# How fast can an undercooled Si–Ge melt crystallise?

After a laser pulse has melted the surface of a silicon–germanium layer, the crystal grows back into an undercooled melt. Undercooling strengthens the drive to crystallise and slows the atomic jumps that carry it out. This guide derives the interface temperature at which the growth velocity peaks, and the peak velocity itself.

## 1. Premises and conventions

The alloy is Si$_{1-c}$Ge$_c$, with $c$ the atomic fraction of germanium. Energies are per atom, $k_B$ is Boltzmann's constant, and $T$ is the temperature of the interface. A positive velocity $v$ means that the crystal grows. The letter $h$ denotes a latent heat.

1. **Geometry.** The interface is flat and the pressure is constant.
2. **Partitionless growth.** At every interface temperature considered, the crystal takes over the composition $c$ of the melt.
3. **Thermodynamics.** Melt and crystal are both ideal solutions. For each pure component $i$, the latent heat $h_i>0$ (enthalpy of the liquid minus that of the crystal) does not depend on temperature. The component melts at $T_i$.
4. **Kinetics.** Atoms join the crystal by one effective activated process with activation energy $Q>0$. Its frequency prefactor $\nu$, the fraction $f$ of active interface sites and the layer thickness $d$ do not depend on temperature.
5. **Detailed balance.** The ratio of the detachment rate to the attachment rate is $e^{-\Delta g/k_BT}$, where $\Delta g$ is the Gibbs energy of the melt minus that of the crystal at the same composition. The whole of $\Delta g$ thus drives attachment.

## 2. The driving force at fixed composition

Start with a pure component. The Gibbs–Helmholtz relation at constant pressure reads

$$\frac{d}{dT}\left(\frac{\Delta g_i}{T}\right)=-\frac{h_i}{T^2}.$$

At $T_i$ the two phases are in equilibrium, so $\Delta g_i(T_i)=0$. Integrating from $T_i$ to $T$ with constant $h_i$ gives

$$\Delta g_i=h_i\left(1-\frac{T}{T_i}\right).$$

**Pause and predict.** Each ideal solution also has a mixing term $k_BT[(1-c)\ln(1-c)+c\ln c]$. What does this term contribute to $\Delta g$ when the crystal copies the composition of the melt?

**Answer.** Nothing. Both phases have the same $c$, so the term is the same in both and cancels in the difference. What remains is the weighted sum

$$\Delta g=(1-c)\,h_{\rm Si}\left(1-\frac{T}{T_{\rm Si}}\right)+c\,h_{\rm Ge}\left(1-\frac{T}{T_{\rm Ge}}\right).$$

Collect the terms without $T$ and those proportional to $T$:

$$h=(1-c)h_{\rm Si}+c\,h_{\rm Ge},\qquad
T_0=\frac{h}{(1-c)h_{\rm Si}/T_{\rm Si}+c\,h_{\rm Ge}/T_{\rm Ge}} .$$

The driving force then has the same form as for a pure substance:

$$\Delta g=h\left(1-\frac{T}{T_0}\right).$$

The temperature $T_0$ is the one at which melt and crystal of equal composition have equal Gibbs energies. In the partitionless limit it takes the place of a melting temperature.

## 3. From jump rates to a velocity

An active site gains atoms at the rate $\nu e^{-Q/k_BT}$. By premise 5 it loses them at the rate $\nu e^{-Q/k_BT}e^{-\Delta g/k_BT}$. Averaged over all sites, the net gain is $f$ times the difference, and one net atom per site advances the interface by $d$. With $v_0=fd\nu$,

$$v=v_0e^{-Q/k_BT}\left(1-e^{-\Delta g/k_BT}\right).$$

Dividing the driving force by $k_BT$ gives

$$\frac{\Delta g}{k_BT}=\frac{h}{k_B}\left(\frac1T-\frac1{T_0}\right),$$

and therefore

$$\boxed{\,v(T)=v_0e^{-Q/k_BT}\left\{1-\exp\left[-\frac{h}{k_B}\left(\frac1T-\frac1{T_0}\right)\right]\right\}\,}$$

**Pause and predict.** What is the sign of $v$ just above $T_0$, and what is its slope at $T_0$?

**Answer.** Above $T_0$ the inner exponent is positive, the brace is negative, and the crystal melts. For the slope, apply the product rule. The term that differentiates $e^{-Q/k_BT}$ is multiplied by the brace, which vanishes at $T_0$. The other term gives

$$\left.\frac{dv}{dT}\right|_{T_0}=-\frac{v_0h}{k_BT_0^2}\,e^{-Q/k_BT_0}.$$

To first order in the undercooling, the velocity grows in proportion to $T_0-T$.

## 4. A variable that simplifies the search

Temperature enters through $1/T$, which suggests the variable

$$x=\frac1{k_BT}-\frac1{k_BT_0}.$$

It is zero at $T_0$ and increases without bound as $T$ falls towards zero. Since $Q/k_BT=Q/k_BT_0+Qx$,

$$v=v_0e^{-Q/k_BT_0}\,g(x),\qquad g(x)=e^{-Qx}\left(1-e^{-hx}\right).$$

The factor in front of $g$ does not depend on $x$, so it cannot shift the maximum.

**Pause and predict.** Before differentiating, find $g$ at both ends of the range $0\le x<\infty$. Must there be a maximum between them?

**Answer.** At $x=0$ the bracket vanishes, and for $x\to\infty$ the factor $e^{-Qx}$ vanishes. In between, both factors are positive. A continuous function that is positive inside the range and tends to zero at both ends has a maximum inside.

## 5. Locating the maximum

Write $g=e^{-Qx}-e^{-(Q+h)x}$ and differentiate:

$$g'(x)=-Qe^{-Qx}+(Q+h)e^{-(Q+h)x}
=e^{-Qx}\left[(Q+h)e^{-hx}-Q\right].$$

The factor $e^{-Qx}$ is positive, so the bracket decides the sign. It falls strictly from $h>0$ at $x=0$ towards $-Q<0$, and so has a single zero $x^*$. Hence $g$ rises up to $x^*$ and falls beyond it. For $T>T_0$ the velocity is negative, so this is the maximum over all temperatures.

**Pause and predict.** Set the bracket to zero and solve for $x^*$. Which of the parameters $v_0$, $Q$, $h$ does it contain?

**Answer.** The zero requires $e^{hx^*}=(Q+h)/Q$, so

$$x^*=\frac1h\ln\left(1+\frac hQ\right).$$

The prefactor $v_0$ is absent. Returning to temperature,

$$\boxed{\,\frac1{T^*}=\frac1{T_0}+\frac{k_B}{h}\ln\left(1+\frac hQ\right)\,}$$

The logarithm is positive, which puts $T^*$ below $T_0$, as crystal growth requires.

The condition also has a kinetic reading. Since $hx=\Delta g/k_BT$, the ratio of detachment to attachment at the maximum is

$$e^{-hx^*}=\frac{Q}{Q+h}.$$

## 6. The maximum velocity

**Pause and predict.** Use $e^{-hx^*}=Q/(Q+h)$ to evaluate both factors of $g(x^*)$. How can $e^{-Qx^*}$ be written as a power of this ratio?

**Answer.** The bracket is

$$1-e^{-hx^*}=1-\frac{Q}{Q+h}=\frac{h}{Q+h}.$$

For the other factor, raise the known exponential to the power $Q/h$:

$$e^{-Qx^*}=\left(e^{-hx^*}\right)^{Q/h}=\left(\frac{Q}{Q+h}\right)^{Q/h}.$$

Multiplying them together and restoring the constant factor gives

$$\boxed{\,v_{\max}=v_0e^{-Q/k_BT_0}\,\frac{h}{Q+h}\left(\frac{Q}{Q+h}\right)^{Q/h}\,}$$

A limit provides a check. Let $r=h/Q$ and rewrite the last two factors as $r(1+r)^{-1-1/r}$. As $r\to0$, $(1+r)^{1/r}\to e$, so these factors approach $r/e$.

The same limit follows directly from $g$. For small $r$, with $Qx$ held fixed, $1-e^{-hx}\approx hx$ and $g\approx hx\,e^{-Qx}$. This function peaks at $x=1/Q$ with the value $h/(eQ)=r/e$, in agreement.

## 7. The shape around the peak

**Pause and predict.** The slope vanishes at $T^*$. What sets the curvature there?

**Answer.** Take the logarithm, $\ln g=-Qx+\ln(1-e^{-hx})$, and differentiate twice:

$$\frac{d^2\ln g}{dx^2}=-\frac{h^2e^{-hx}}{(1-e^{-hx})^2}.$$

At $x^*$, insert $e^{-hx^*}=Q/(Q+h)$ and $1-e^{-hx^*}=h/(Q+h)$. The result is $-Q(Q+h)$. Because $g'(x^*)=0$, this equals $g''/g$ at the peak.

To first order, $x-x^*=-(T-T^*)/(k_BT^{*2})$. The first derivative is zero, so this suffices to find the second-order term in temperature:

$$v\approx v_{\max}\left[1-\frac{Q(Q+h)}{2k_B^2T^{*4}}\,(T-T^*)^2\right].$$

The negative curvature confirms the maximum.

Two consequences concern a front whose velocity $V$ is prescribed:

- If $V>v_{\max}$, no interface temperature satisfies $v(T)=V$, so such a front is incompatible with the premises.
- If $0<V<v_{\max}$, there are two solutions, one on each side of $T^*$. This follows because $v$ is continuous, rises strictly from zero to $v_{\max}$ on one side of the peak, and falls strictly back towards zero on the other.

On the warm branch, $T^*<T<T_0$, cooling the interface speeds up growth. On the cold branch, $T<T^*$, cooling slows it down.

## 8. Numerical illustration: a model Si–Ge alloy

Take a model alloy with germanium fraction $c=$ 0.3. All of its material parameters are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| latent heat $h_{\rm Si}$ | 0.5 eV |
| latent heat $h_{\rm Ge}$ | 0.4 eV |
| melting temperature $T_{\rm Si}$ | 1700 K |
| melting temperature $T_{\rm Ge}$ | 1200 K |
| activation energy $Q$ | 0.6 eV |
| velocity prefactor $v_0$ | 10000 m/s |

**Thermodynamics.** The formulas of section 2 give $h=$ 0.470 eV and $T_0=$ 1536.5 K.

**Pause and predict.** Which quantities do you need to find $T^*$, and which further one to find $v_{\max}$?

**Answer.** The temperature needs $h$, $Q$ and $T_0$. The velocity also needs $v_0$.

**Location of the peak.** With $h/Q=$ 0.783, the boxed formula gives $T^*=$ 1321.2 K. The undercooling at the peak is $T_0-T^*=$ 215.3 K. The ratio of detachment to attachment there is 0.561.

**Height of the peak.** The three dimensionless factors are:

- $e^{-Q/k_BT_0}=$ 0.0108
- $h/(Q+h)=$ 0.439
- $[Q/(Q+h)]^{Q/h}=$ 0.478

Their product with $v_0$ is $v_{\max}=$ 22.6 m/s.

**Comparison with the tangent at $T_0$.** The slope formula of section 3 gives a gain of 0.249 m/s per kelvin of undercooling. Extended to $T^*$, this straight line would predict 53.5 m/s, which exceeds the maximum velocity of the model.

**Two temperatures for one velocity.** Solving $v(T)=v_{\max}/2$ numerically gives 1481.1 K on the warm branch and 1061.9 K on the cold branch. In this model, a front moving at 11.3 m/s can therefore have either interface temperature.

Solving $v(T)=v_{\max}/2$ amounts to finding where the velocity curve meets a horizontal line at half its maximum. The plot shows this for the model alloy, with $c=$ 0.3, $h=$ 0.470 eV, $T_0=$ 1536.5 K, $Q=$ 0.6 eV and $v_0=$ 10000 m/s held fixed. The line cuts the curve twice, once on the cold branch to the left of $T^*$ and once on the warm branch to its right.

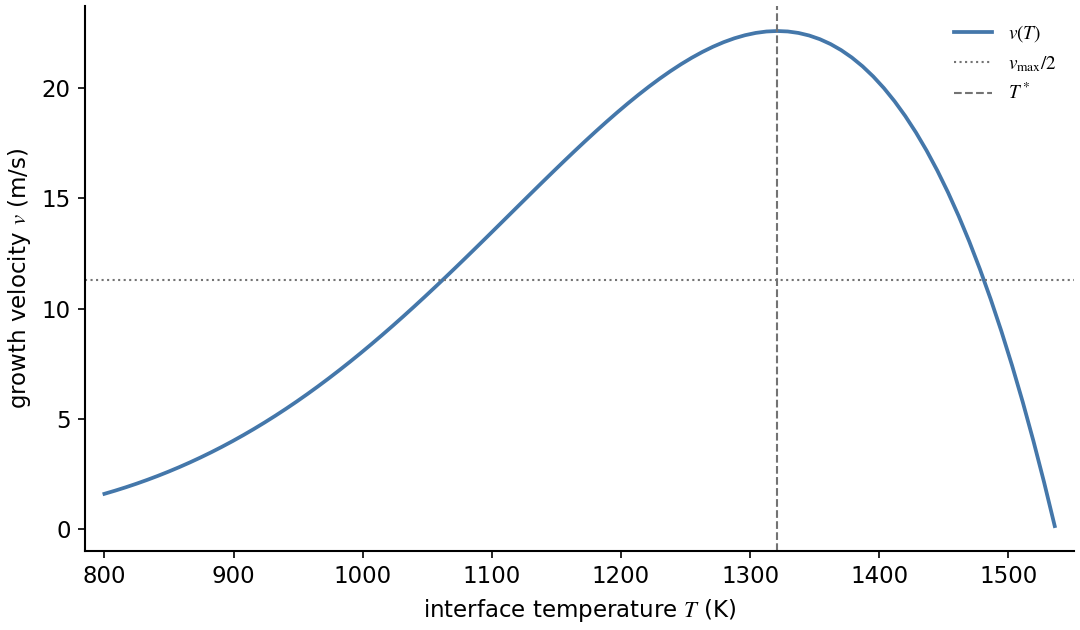

